DENSITY MATRIX, ELECTRON COUNT AND ENERGY PER CELL IN PERIODIC HARTREE–FOCK THEORY

Problem

A closed-shell crystal is described by Bloch orbitals expanded in a local basis. (a) Derive the direct-space density matrix. (b) Find the number of electrons per cell. (c) Derive the energy per cell as a lattice sum. (d) Write it as a zone average and compare it with the sum of band energies. (e) Evaluate the results for a model chain of π-bonded dangling bonds on a semiconductor surface.

Premises and conventions

1. The nuclei are fixed. The crystal has N cells with Born–von Kármán boundary conditions, so lattice vectors R, T, T′ are taken modulo the supercell and the Brillouin zone holds N wave vectors k. The zone average is ⟨f⟩_k = (1/N) Σ_k f(k), and

(1/N) Σ_R e^(i(k′−k)·R) = δ_kk′,  ⟨e^(ik·R)⟩_k = δ_R0.  (1)

2. Unit charges interact through a real, even potential v with the period of the supercell, and all integrals are finite. The one-electron operator ĥ (kinetic energy plus attraction to the nuclei) is real, spin-free and lattice-periodic. V_nn is the nuclear repulsion per cell.

3. Each cell carries M real basis functions χ_mR(r) = χ_m(r − R), which obey the boundary conditions. They are linearly independent and need not be orthogonal. A Greek index stands for a function and its cell, as in μ = (m, T).

4. The state is one determinant in which n_b orthonormal Bloch orbitals are doubly occupied at every k. The occupied space at −k is the complex conjugate of that at k.

For a real, Hermitian, lattice-periodic operator define X_mn(R) = ⟨χ_m0|X̂|χ_nR⟩. Shifting both functions by a lattice vector gives

⟨χ_mT|X̂|χ_nT′⟩ = X_mn(T′ − T),  X_nm(−R) = X_mn(R).  (2)

The unit operator gives the overlap S(R). The symbol tr is the trace over the M functions of one cell.

Solution

(a) The density matrix

Form the Bloch sums ξ_mk = N^(−1/2) Σ_T e^(ik·T) χ_mT. In a matrix element between two of them put R = T′ − T and use (2). The sum over T then gives δ_kk′ by (1):

⟨ξ_mk|X̂|ξ_nk′⟩ = δ_kk′ X_mn(k),  X(k) = Σ_R e^(ik·R) X(R).  (3)

The orbital of band j is ψ_jk = Σ_m C_mj(k) ξ_mk. Orbitals of different k are orthogonal by (3). At equal k, orthonormality requires of the columns C_j(k) that

C_j†(k) S(k) C_j′(k) = δ_jj′.  (4)

Label the occupied orbitals by a = (j, k). The coefficient of χ_μ in orbital a is c_μa = N^(−1/2) e^(ik·T) C_mj(k), and the spin-summed density matrix is

γ(r, r′) = 2 Σ_a ψ_a(r) ψ_a*(r′) = Σ_μν P_μν χ_μ(r) χ_ν(r′),

with P_μν = 2 Σ_a c_μa c_νa*. For μ = (m, T) and ν = (n, T′) the two phases combine to e^(−ik·(T′−T)) and the two normalisation factors to 1/N. Hence P_μν depends on the cells through their difference R = T′ − T:

P_mn(R) = ⟨e^(−ik·R) P_mn(k)⟩_k,  P(k) = 2 Σ_j C_j(k) C_j†(k).  (5)

Here and below j runs over the occupied bands. By (1), equation (5) is the inverse of the transform in (3), so P follows the same phase convention as the operators.

Premise 4 gives P(−k) = P(k)*. The terms k and −k in (5) are then complex conjugates, and P(R) is real. Since P(k) is Hermitian, P_nm(−R) = P_mn(R).

(b) The electron count

The expectation value of a one-electron operator is 2 Σ_a ⟨ψ_a|X̂|ψ_a⟩ = Σ_μν P_μν X_νμ. At fixed R each of the N cells T contributes the same amount, so the value per cell is

Σ_R Σ_mn P_mn(R) X_nm(−R) = Σ_R tr[P(R) X(−R)].

Insert (5) and do the lattice sum first. Because Σ_R e^(−ik·R) X(−R) = X(k),

Σ_R tr[P(R) X(−R)] = ⟨tr[P(k) X(k)]⟩_k = 2 ⟨Σ_j C_j† X(k) C_j⟩_k.  (6)

The last form follows from the cyclic property of the trace. By (2), the left side can also be written element by element as Σ_R Σ_mn P_mn(R) X_mn(R).

The electron number is the expectation value of the unit operator. Put X = S in (6) and use (4):

n_e = Σ_R tr[P(R) S(−R)] = 2 n_b.  (7)

For an orthonormal basis S(R) is δ_R0 times the unit matrix, and (7) reduces to tr P(0). Otherwise every R with nonzero overlap has to be kept.

(c) The energy as a lattice sum

Write the two-electron integrals as

(ab|cd) = ∫∫ ψ_a*(r₁) ψ_b(r₁) v(r₁ − r₂) ψ_c*(r₂) ψ_d(r₂) d³r₁ d³r₂,

and likewise for basis functions. The Slater–Condon rules for a closed-shell determinant give the energy of the supercell, with E the energy per cell:

N E = 2 Σ_a ⟨ψ_a|ĥ|ψ_a⟩ + Σ_ab [2(aa|bb) − (ab|ba)] + N V_nn.

Expand the orbitals in the basis. Each sum over occupied orbitals produces a factor P/2, so

Σ_ab 2(aa|bb) = ½ Σ_μνκλ P_μν P_κλ (νμ|λκ),

Σ_ab (ab|ba) = ¼ Σ_μνκλ P_μν P_κλ (νκ|λμ).

The difference is ½ Σ_μν P_μν G_νμ, where

G_νμ = Σ_κλ P_κλ [(νμ|λκ) − ½ (νκ|λμ)].  (8)

A common lattice translation of all indices changes neither P nor the integrals. G is also real and symmetric, because P is and the basis is real. It therefore obeys (2), with

G_mn(R) = Σ_m′T Σ_n′T′ P_m′n′(T′ − T) [(m0, nR | n′T′, m′T) − ½ (m0, m′T | n′T′, nR)].

The reduction to one cell made in (b) now applies to both h and G:

E = E₁ + E₂ + V_nn,
E₁ = Σ_R tr[P(R) h(−R)],  E₂ = ½ Σ_R tr[P(R) G(−R)].  (9)

Define the Fock matrix F = h + G. Since h + ½G = ½(h + F),

E = ½ Σ_R tr[P(R) (h(−R) + F(−R))] + V_nn.  (10)

(d) The energy as a zone average

First find the condition for E to be stationary. The integrals are unchanged when the two electrons are exchanged, so the two factors P in E₂ contribute equally to its variation. This cancels the ½ in (9), and with (6)

δE = Σ_R tr[δP(R) F(−R)] = ⟨tr[δP(k) F(k)]⟩_k.

Equations (6) and (9) do not depend on P being real, so each k may be varied independently. Impose (4) with a Hermitian matrix of multipliers Λ(k). Variation of C_j† gives

F(k) C_j = Σ_j′ S(k) C_j′ Λ_j′j.

A unitary mixing of the occupied columns diagonalises Λ and leaves P(k), and hence F, unchanged. The canonical orbitals thus satisfy

F(k) C_j(k) = ε_j(k) S(k) C_j(k).  (11)

Multiplying by C_j† and using (4) gives C_j† F(k) C_j = ε_j(k). Define h_jj(k) = C_j† h(k) C_j and apply (6) to (10). The factor 2 of the occupation cancels the ½:

E = ⟨Σ_j [h_jj(k) + ε_j(k)]⟩_k + V_nn.  (12)

The sum of band energies per cell, counting both spins, is by (6) and (9)

E_band = 2 ⟨Σ_j ε_j(k)⟩_k = Σ_R tr[P(R) F(−R)] = E₁ + 2E₂.

Consequently

E = E_band − E₂ + V_nn.  (13)

The band sum counts the electron–electron energy twice and omits the nuclear repulsion. It differs from E unless E₂ happens to equal V_nn.

Equations (5), (7) and (10) hold for any determinant that meets premises 1–4. Equations (12) and (13) use the self-consistent solution of (11). For N → ∞ the zone average becomes an integral divided by the zone volume, and the results carry over term by term if the lattice sums converge.

A distant cell at R with nuclear charge Z contributes the monopole terms −Z n_e v(R) to E₁, ½ n_e² v(R) to E₂ and ½ Z² v(R) to V_nn. For v ∝ 1/r each of these three lattice sums diverges. Taken together the terms give ½ (Z − n_e)² v(R), which vanishes for a neutral cell, so in that case they have to be summed together.

(e) Numerical illustration

The model. An infinite chain of period d has sites A and B in each cell. Each site carries one dangling-bond orbital, one electron and a core of charge +1, so M = 2 and n_b = 1. Write R = ld and θ = kd, and label the matrices by l. Bond 1 joins A and B in one cell, and bond 2 joins B to A of the next cell.

The orbitals are orthonormal and (μν|κλ) = δ_μν δ_κλ Γ_μκ. The repulsion Γ is U on one site, V₁ across bond 1, V₂ across bond 2 and zero beyond. The same V₁ and V₂ describe the attraction to neighbouring cores and the repulsion between cores. The energy of an orbital in the field of its own core is taken as zero. With W = V₁ + V₂,

h_AA(0) = h_BB(0) = −W,  h_AB(0) = −t₁,  h_AB(−1) = −t₂,  V_nn = W.

The remaining elements follow from (2) or vanish. The assumed parameters are t₁ = 1.0 eV, t₂ = 0.7 eV, U = 2.5 eV, V₁ = 1.2 eV and V₂ = 0.9 eV. All results below are those of this model.

Self-consistency. Seek the solution with P_AA(0) = P_BB(0) = 1, and put p₁ = P_AB(0) and p₂ = P_AB(−1). Equation (8) gives G_μμ = U/2 + W on a site and G_μν = −½ P_μν Γ_μν between sites. Hence

F_AA(0) = F_BB(0) = U/2,
F_AB(0) = −τ₁,  τ₁ = t₁ + ½ V₁p₁,
F_AB(−1) = −τ₂,  τ₂ = t₂ + ½ V₂p₂.

Let x = τ₂/τ₁, with 0 < x < 1, and let φ be the phase of 1 + x e^(iθ). By (3), F_AB(k) = −(τ₁ + τ₂ e^(−iθ)), and the lower solution of (11) is

ε(θ) = U/2 − √(τ₁² + τ₂² + 2τ₁τ₂ cos θ),  C = (1, e^(iφ))ᵀ/√2.

Then P_AA(k) = P_BB(k) = 1, as supposed, and P_AB(k) = e^(−iφ). Since φ is odd in θ, equation (5) gives

p₁ = ⟨cos φ⟩_k,  p₂ = ⟨cos(θ − φ)⟩_k.

Substitute u = θ − φ. The product e^(−iφ)(1 + x e^(iθ)) is real, so sin φ = x sin u. Therefore cos φ = Δ with Δ = √(1 − x² sin²u), and dθ = (1 + x cos u/Δ) du. Terms odd in cos u average to zero, which leaves

p₁ = (2/π) ℰ,  p₂ = (2/(πx)) [ℰ − (1 − x²) K].

Here ℰ and K are the complete elliptic integrals of Δ and of 1/Δ over 0 ≤ u ≤ π/2. One equation for x remains:

x (t₁ + ½ V₁p₁) − (t₂ + ½ V₂p₂) = 0.

Its left side tends to −t₂ as x → 0 and to t₁ − t₂ + (V₁ − V₂)/π > 0 as x → 1, so a root lies between. Numerical solution gives

x = 0.5297,  p₁ = 0.9257,  p₂ = 0.2753,
τ₁ = 1.555 eV,  τ₂ = 0.8239 eV.

The element P_AB(+1) = ⟨cos(θ + φ)⟩_k = −0.2351 differs from P_BA(+1) = p₂. The matrix P(+1) is thus not symmetric, and the argument −R in the traces matters.

Electron count. In the orthonormal basis (7) gives tr P(0) = 2. To bring in the overlap terms, describe the same determinant in the basis χ′_ν = Σ_μ χ_μ (S^(1/2))_μν, where S has unit diagonal and an assumed overlap s = 0.2 across each bond 2. The density matrix becomes P′ = S^(−1/2) P S^(−1/2).

S consists of 2 × 2 blocks, one for each bond 2. Each block commutes with the corresponding block of P, which has diagonal elements 1 and off-diagonal elements p₂. The block of P′ is therefore the inverse block of S times that of P:

P′_AA(0) = P′_BB(0) = (1 − s p₂)/(1 − s²),  P′_AB(−1) = (p₂ − s)/(1 − s²).

In (7) the term l = 0 gives 2P′_AA(0) = 1.9686, and the terms l = ±1 together give 2s P′_AB(−1) = 0.0314. Their sum is again 2.

Energy in direct space. In the orthonormal basis the contributions to (10) are

l = 0:  U/2 − W − p₁(t₁ + τ₁) = -3.215 eV,
l = ±1 together:  −p₂(t₂ + τ₂) = -0.420 eV,
cores:  V_nn = 2.100 eV.

Their sum is

E = U/2 − 2(t₁p₁ + t₂p₂) − ½(V₁p₁² + V₂p₂²) = -1.535 eV.

Energy as a zone average. For the occupied band, h_jj = −W − t₁ cos φ − t₂ cos(θ − φ). Integration over the zone gives ⟨h_jj⟩_k = -3.218 eV and ⟨ε⟩_k = -0.417 eV. Adding V_nn as in (12) gives E = -1.535 eV, in agreement with the lattice sum.

Comparison with the band sum. The band sum and the electron–electron energy are

E_band = 2⟨ε⟩_k = -0.833 eV,
E₂ = U/2 + W − ½(V₁p₁² + V₂p₂²) = 2.802 eV.

In accordance with (13), the band sum lies above the energy per cell, E = -1.535 eV, by E₂ − V_nn = 0.702 eV.

The energy per cell before the zone average is taken, h_jj + ε + V_nn in (12), is plotted against θ together with the band term 2ε, for the self-consistent solution with the parameters above. The horizontal lines are their averages, E and E_band. The band term is the higher one at every k, by an amount that grows from 0.57 eV at the zone centre to 0.82 eV at the zone boundary and averages to E₂ − V_nn.

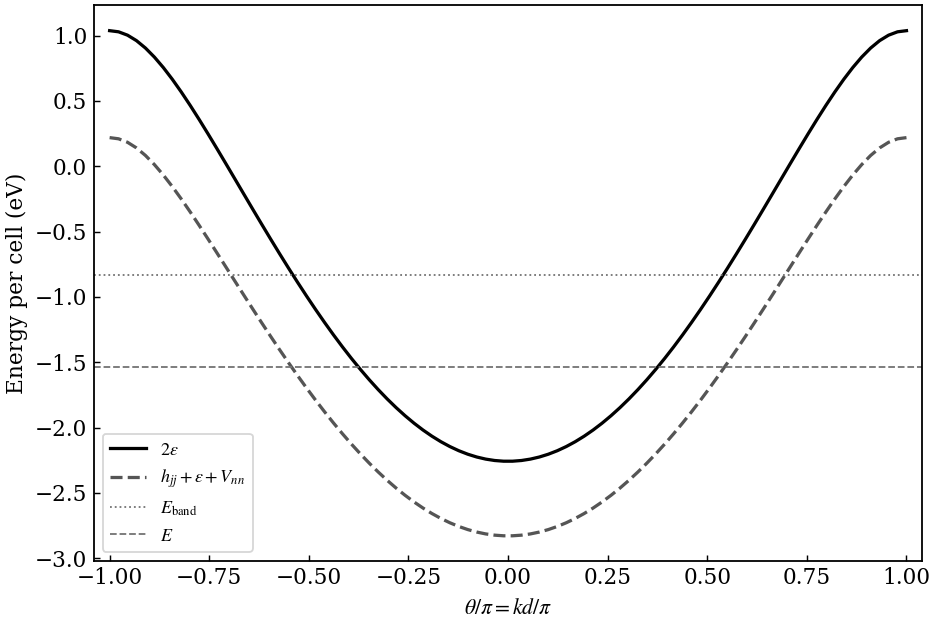

